# Exchange at the (1,1)–(0,2) charge anticrossing

## Premises and conventions

I want the singlet–triplet splitting of two electrons in a double quantum dot as a function of the energy distance between the charge states (1,1) and (0,2). The pair $(n_L,n_R)$ counts the electrons in the left and right dot. My premises are:

1. Each dot contributes one orbital, which holds up to two electrons of opposite spin. The left and right orbitals are orthonormal.
2. Tunnelling conserves spin and has a real amplitude $t>0$.
3. There is no magnetic field, no spin–orbit coupling and no coupling to nuclear spins.
4. The Coulomb interaction enters through a repulsion $U_0$ within either dot and a repulsion $V$ between the dots.
5. A sweep is a sequence of fixed detunings, so I need the stationary energies at each of them.

Let $L_\sigma^\dagger$ and $R_\sigma^\dagger$ create an electron of spin $\sigma$ in the left and right orbital, with orbital energies $E_L$ and $E_R$. The Hamiltonian is

$$
H=E_Ln_L+E_Rn_R+U_0\left(n_{L\uparrow}n_{L\downarrow}+n_{R\uparrow}n_{R\downarrow}\right)+Vn_Ln_R-t\,(K+K^\dagger),
$$

$$
K=\sum_\sigma R_\sigma^\dagger L_\sigma .
$$

The operator $K$ moves an electron from left to right, and $K^\dagger$ moves one back. I define the detuning and the net charging energy by

$$
\varepsilon=E_L-E_R,\qquad U=U_0-V .
$$

A positive $\varepsilon$ therefore favours the right dot. For the exchange energy I use the sign convention

$$
J=E_{\text{triplet}}-E_{\text{singlet}},
$$

so $J>0$ means that the singlet lies lower.

## The six two-electron states

Two electrons in four spin orbitals have six independent states. I sort them by total spin. Three are singlets:

$$
|S_{11}\rangle=\frac{1}{\sqrt2}\left(L_\uparrow^\dagger R_\downarrow^\dagger-L_\downarrow^\dagger R_\uparrow^\dagger\right)|0\rangle,
$$

$$
|S_{02}\rangle=R_\uparrow^\dagger R_\downarrow^\dagger|0\rangle,\qquad
|S_{20}\rangle=L_\uparrow^\dagger L_\downarrow^\dagger|0\rangle .
$$

The other three are triplets, all with charge configuration (1,1):

$$
|T_+\rangle=L_\uparrow^\dagger R_\uparrow^\dagger|0\rangle,\qquad
|T_-\rangle=L_\downarrow^\dagger R_\downarrow^\dagger|0\rangle,
$$

$$
|T_0\rangle=\frac{1}{\sqrt2}\left(L_\uparrow^\dagger R_\downarrow^\dagger+L_\downarrow^\dagger R_\uparrow^\dagger\right)|0\rangle .
$$

Without tunnelling, every (1,1) state has the energy

$$
E_{11}=E_L+E_R+V .
$$

The state $|S_{02}\rangle$ has energy $2E_R+U_0$. Measured from $E_{11}$, this is

$$
D=2E_R+U_0-(E_L+E_R+V)=U-\varepsilon .
$$

In the same way, $|S_{20}\rangle$ lies at

$$
D'=2E_L+U_0-(E_L+E_R+V)=U+\varepsilon=2U-D .
$$

The (1,1)–(0,2) anticrossing is centred at $D=0$, that is, at $\varepsilon=U$. There $D'=2U$, so for $U>0$ the (2,0) singlet is separated from the two degenerate charge states.

## What tunnelling does to each spin state

I apply $K$ to the two products that make up $|S_{11}\rangle$. In the first product the left electron has spin up, so the spin-up term of $K$ acts:

$$
K\,L_\uparrow^\dagger R_\downarrow^\dagger|0\rangle=R_\uparrow^\dagger R_\downarrow^\dagger|0\rangle=|S_{02}\rangle .
$$

In the second product the left electron has spin down. Reordering the two creation operators costs a minus sign:

$$
K\,L_\downarrow^\dagger R_\uparrow^\dagger|0\rangle=R_\downarrow^\dagger R_\uparrow^\dagger|0\rangle=-|S_{02}\rangle .
$$

The singlet contains the difference of these products, so the two contributions add:

$$
K|S_{11}\rangle=\frac{1}{\sqrt2}(1+1)|S_{02}\rangle=\sqrt2\,|S_{02}\rangle .
$$

This is the origin of the factor $\sqrt2$ in the coupling. With the minus sign in $H$,

$$
\langle S_{02}|H|S_{11}\rangle=-\sqrt2\,t .
$$

The triplet $|T_0\rangle$ contains the sum of the same products, and the contributions cancel: $K|T_0\rangle=0$. For $|T_+\rangle$ I get $R_\uparrow^\dagger R_\uparrow^\dagger|0\rangle=0$ by the Pauli principle, and likewise for $|T_-\rangle$.

The reverse operator works the same way. Moving $R_\downarrow$ past $L_\uparrow^\dagger$ gives a minus sign, and ordering the left operators gives a second one:

$$
K^\dagger L_\uparrow^\dagger R_\downarrow^\dagger|0\rangle=|S_{20}\rangle,\qquad
K^\dagger L_\downarrow^\dagger R_\uparrow^\dagger|0\rangle=-|S_{20}\rangle .
$$

Hence $K^\dagger|S_{11}\rangle=\sqrt2\,|S_{20}\rangle$, while $K^\dagger$ annihilates all three triplets. The triplets are thus eigenstates of $H$ with energy $E_{11}$ at every detuning. All dependence of $J$ on detuning comes from the singlets.

## The two-singlet problem

I now keep $|S_{11}\rangle$ and $|S_{02}\rangle$ and drop $|S_{20}\rangle$. I bound the error of this step further down. Measured from $E_{11}$, the Hamiltonian in the basis $(|S_{11}\rangle,|S_{02}\rangle)$ is

$$
H_2=\begin{pmatrix}0&-\sqrt2\,t\\-\sqrt2\,t&D\end{pmatrix}.
$$

Its eigenvalues $E$ satisfy

$$
\det(H_2-E)=-E(D-E)-2t^2=E^2-DE-2t^2=0 ,
$$

and therefore

$$
E_\pm=\frac D2\pm\sqrt{\frac{D^2}{4}+2t^2}.
$$

The triplets sit at zero on this scale. With the lower singlet $E_-$, the sign convention gives $J=0-E_-$:

$$
\boxed{J(D)=\sqrt{\frac{D^2}{4}+2t^2}-\frac D2,\qquad D=U-\varepsilon}
$$

The square root exceeds $|D|/2$ because $t>0$. So $J>0$ for either sign of $D$, and also $J+D>0$. The upper singlet lies at $E_+=D+J>0$, above the triplets. Within this model the lower singlet and the three triplets are therefore the four lowest states throughout the sweep.

Setting $E=-J$ in the characteristic equation gives a compact form that I use repeatedly:

$$
J\,(J+D)=2t^2 .
$$

## The three regions of the sweep

**At the anticrossing.** For $D=0$ the formula reduces to

$$
J(0)=\sqrt2\,t .
$$

The result is linear in $t$ because the two charge states are degenerate. The full gap between the two singlets is $E_+-E_-=2\sqrt2\,t$, twice this exchange energy.

**On the (1,1) side.** For $D>0$ I divide the compact form by $D$:

$$
\frac{2t^2}{D}=J\left(1+\frac JD\right).
$$

The right-hand side is larger than $J$, so $J<2t^2/D$. The relative excess of $2t^2/D$ over $J$ is $J/D$, and this obeys

$$
0<\frac JD<\frac{2t^2}{D^2}.
$$

The excess vanishes as $D/t\to\infty$, which proves

$$
J\to\frac{2t^2}{D}\qquad(D\gg t).
$$

This is the second-order energy gain from a virtual visit to $|S_{02}\rangle$: the squared coupling $2t^2$ divided by the energy cost $D$.

**On the (0,2) side.** Replacing $D$ by $-D$ in the boxed formula leaves the square root unchanged, so

$$
J(-D)=J(D)+D .
$$

Far beyond the anticrossing, $J$ thus approaches $|D|$, with a remainder that tends to $2t^2/|D|$. There the splitting is mainly the charge energy that separates the (0,2) singlet from the (1,1) triplets.

The lower singlet runs close below the triplets on the (1,1) side and drops away from them as $D$ decreases, approaching the (0,2) level without tunnelling; its vertical distance from the triplet line is $J$. The curves show the energies of the two-singlet model and of the triplets, measured from $E_{11}$, against $D$ at fixed $t=$ 8 µeV.

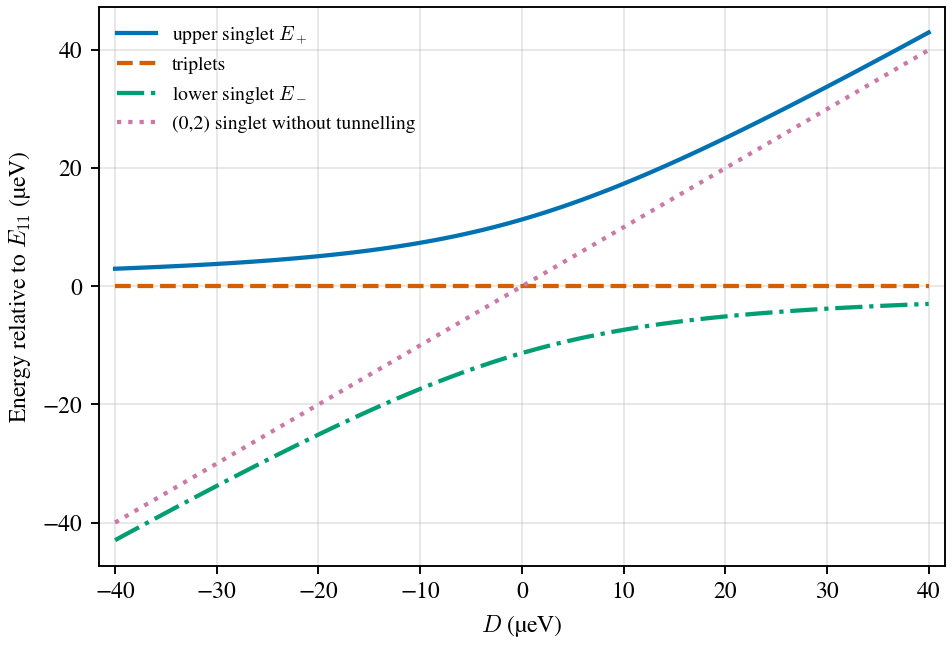

## Charge admixture and slope

I write the lower singlet as $|G\rangle=a|S_{11}\rangle+b|S_{02}\rangle$ with $a^2+b^2=1$. The first row of $H_2|G\rangle=-J|G\rangle$ reads $-\sqrt2\,t\,b=-Ja$, so

$$
\frac ba=\frac{J}{\sqrt2\,t}.
$$

The probability of finding both electrons in the right dot is

$$
p=b^2=\frac{J^2}{J^2+2t^2}.
$$

I replace $2t^2$ by $J(J+D)$ and use $2J+D=\sqrt{D^2+8t^2}$, which follows from the boxed formula:

$$
p=\frac{J}{2J+D}=\frac12\left(1-\frac{D}{\sqrt{D^2+8t^2}}\right).
$$

The same expression appears when I differentiate $J$. At fixed $U$ a change of detuning gives $dD=-d\varepsilon$, hence

$$
\frac{dJ}{d\varepsilon}=-\frac{dJ}{dD}
=\frac12-\frac{D}{4\sqrt{D^2/4+2t^2}}
=\frac12\left(1-\frac{D}{\sqrt{D^2+8t^2}}\right)=p .
$$

The sensitivity of the exchange energy to detuning equals the (0,2) weight. A small detuning error $\delta\varepsilon$ shifts $J$ by $p\,\delta\varepsilon$ to first order. At the anticrossing $p=1/2$. Since $p>0$, $J$ rises monotonically as $\varepsilon$ increases.

## Error from the dropped (2,0) singlet

With $|S_{20}\rangle$ restored, the singlet Hamiltonian becomes

$$
H_3=\begin{pmatrix}0&-\sqrt2\,t&-\sqrt2\,t\\-\sqrt2\,t&D&0\\-\sqrt2\,t&0&D'\end{pmatrix},\qquad D'=2U-D .
$$

I take $D'>0$ and call the lowest eigenvalue $-J_3$. By the variational principle, enlarging the basis cannot raise the lowest eigenvalue, so $J_3\ge J$. This also ensures $J_3+D>0$ and $J_3+D'>0$.

Let the eigenvector be $(a,b,c)$, now with three components. The second and third rows give

$$
b=\frac{\sqrt2\,t\,a}{D+J_3},\qquad c=\frac{\sqrt2\,t\,a}{D'+J_3}.
$$

Here $a\ne0$, since otherwise all components would vanish. Inserting $b$ and $c$ into the first row, $J_3a=\sqrt2\,t\,(b+c)$, yields

$$
J_3=\frac{2t^2}{D+J_3}+\frac{2t^2}{D'+J_3}.
$$

The two-singlet result obeys $J=2t^2/(D+J)$. I subtract it. Because $J_3\ge J$, the first term of $J_3$ is no larger than $J$, which leaves

$$
0\le J_3-J\le\frac{2t^2}{D'+J_3}<\frac{2t^2}{2U-D}.
$$

This bounds the truncation error for every $D<2U$, with the remaining premises unchanged.

## The splitting as a spin coupling

I label the four lowest states by two spins one half: $|G\rangle$ takes the label of the spin singlet, and the three triplets keep theirs. With spin operators in units of $\hbar$,

$$
\mathbf S_1\cdot\mathbf S_2=\frac12\left[S(S+1)-\frac32\right],
$$

which is $-3/4$ for $S=0$ and $1/4$ for $S=1$. The operator

$$
H_{\text{spin}}=E_{11}+J(D)\left(\mathbf S_1\cdot\mathbf S_2-\frac14\right)
$$

therefore has the eigenvalue $E_{11}-J$ for the singlet and $E_{11}$ for the triplets, as required.

The labels $|\uparrow\downarrow\rangle$ and $|\downarrow\uparrow\rangle$ are $(|T_0\rangle\pm|G\rangle)/\sqrt2$. At fixed $D$, the singlet part gains the phase $J\tau/\hbar$ relative to the triplet part during a time $\tau$. A phase of $\pi$ reverses the sign of $|G\rangle$ and exchanges the two labels. The exchange time is

$$
\tau_x=\frac{\pi\hbar}{J}=\frac{h}{2J}.
$$

## Numerical illustration: a GaAs double dot

I take a model GaAs double dot with $t=$ 8 µeV and an assumed net charging energy $U=$ 1 meV. The anticrossing then lies at $\varepsilon=$ 1 meV. I sweep $D$ from positive to negative values and evaluate $J$, $p$ and $\tau_x$ with the formulas above.

| $D$ (µeV) | $J$ (µeV) | (0,2) weight $p$ | $\tau_x$ (ns) |
|---:|---:|---:|---:|
| 80 | 1.57 | 0.0189 | 1.32 |
| 16 | 5.86 | 0.211 | 0.353 |
| 0 | 11.3 | 0.500 | 0.183 |
| −16 | 21.9 | 0.789 | 0.0946 |
| −80 | 81.6 | 0.981 | 0.0254 |

At the first stop the limiting form $2t^2/D$ gives 1.60 µeV. It exceeds the closed formula by the fraction $J/D$, here 2.0 %. At the last stop $J$ exceeds $|D|$ by 1.57 µeV, which is the value of $J$ at the first stop, as the mirror relation demands.

For the truncation, the bound $2t^2/(2U-D)$ grows with $D$, so its largest value in this sweep occurs at the first stop: 0.0667 µeV. Since $J$ is smallest there too, the relative error stays below 4.2 % at every stop. Diagonalising the three-singlet matrix at the anticrossing gives $J_3=$ 11.35 µeV, against $\sqrt2\,t=$ 11.31 µeV from the closed formula.